# How to read a conductance from a channel map

A channel map tells you how many ways an electron of a given energy can travel through a perfect wire. From that count you can estimate the wire's conductance, which is drawn nowhere.

The example is a tight-binding model of an infinite chain with one orbital per site, at energy $\varepsilon_0$, and independent electrons. They hop to the nearest site with amplitude $t_1$ and to the second-nearest with amplitude $t_2$. The hoppings are round model values, not those of a particular material.

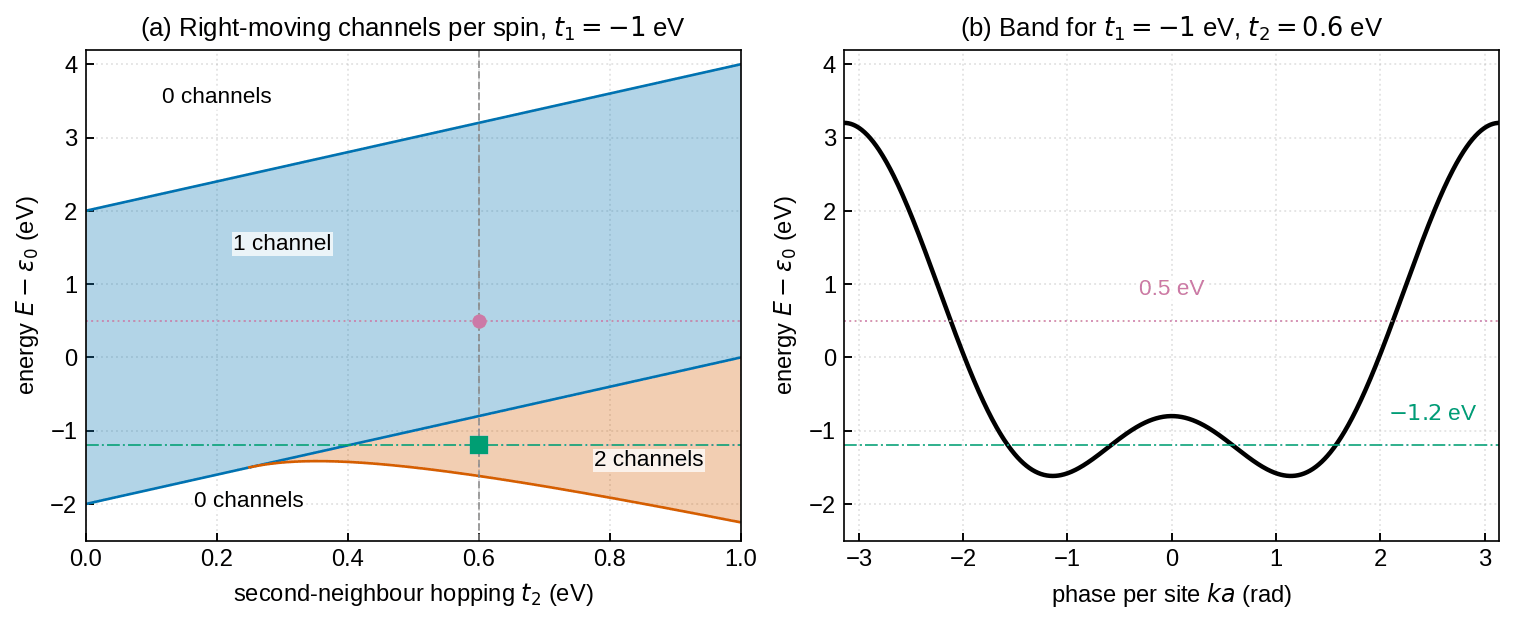

## Step 1: Connect the map to a band

Each vertical line in panel (a) stands for one complete band. The grey dashed line is the band in panel (b), where $k$ is the wave number and $a$ the site spacing.

Follow the teal line across panel (b) from left to right. Wherever the black curve *rises* through it, there is a right-moving channel, because the velocity is proportional to the slope. Falling crossings are left-movers. Your count of rising crossings should match the region around the teal square in (a). Do the same for the pink line and the pink circle.

One of the teal right-movers sits at negative $ka$, on the inner flank of the left valley. The direction of travel comes from the slope, not from the sign of $k$.

## Step 2: Turn the count into a conductance

For a perfect chain at zero temperature and small bias, each channel contributes $e^2/h$ per spin, where $e$ is the elementary charge and $h$ Planck's constant. With $N$ channels and two equivalent spins,

$$G = N\,\frac{2e^2}{h} \approx N \times 77.5\ \mu\text{S}.$$

Should a faster channel count for more? Compare the two teal right-movers:

- Between $ka \approx 1.3$ and $1.8$ the curve climbs about 0.9 eV, a slope near 1.9 eV/rad.
- Between $ka \approx -0.8$ and $-0.4$ it climbs about 0.4 eV, a slope near 1 eV/rad.

One electron is thus almost twice as fast as the other, yet both channels carry the same current. The density of states in a channel is inversely proportional to its velocity, so the slower channel has more electrons in the energy range opened by the bias, and the two factors cancel. For the conductance, you need only the number of rising crossings, not their steepness.

## Step 3: Read upwards to change the filling

Now move the Fermi energy up the grey dashed line in (a). The conductance starts at zero, jumps to 155 µS on entering the orange region, and *falls* to 77.5 µS on entering the blue one. Read the energy of that fall, then find it in (b): it is the top of the small central hump. Above it, the two inner crossings have gone, taking one right-mover and one left-mover with them. Adding electrons has halved the conductance.

## Step 4: Read sideways to change the hopping

A horizontal path keeps the Fermi energy fixed relative to $\varepsilon_0$ and changes the band instead. Lay a ruler across panel (a) at $-1.8$ eV and move right from $t_2 = 0$. Note the two values of $t_2$ at which you cross a coloured boundary.

| Stretch along the ruler | $G$ |
|---|---|
| before the first boundary | 77.5 µS |
| between the boundaries | 0 |
| after the second boundary | 155 µS |

Strengthening a hopping first switches the chain off, then brings it back with twice the original conductance. The two boundaries have different origins. At small $t_2$ the band has a single minimum at $ka = 0$, and second-neighbour hopping lifts it above the ruler. Beyond $t_2 = 0.25$ eV, where the orange region opens, the minimum splits into two valleys like those in (b). At larger $t_2$ these valleys sink, and when they reach the ruler each supplies one right-mover.

For another map of this kind, the routine is the same: choose a path, note where it crosses a boundary, and multiply each channel count by $2e^2/h$ if the count is per spin and both spins are equivalent.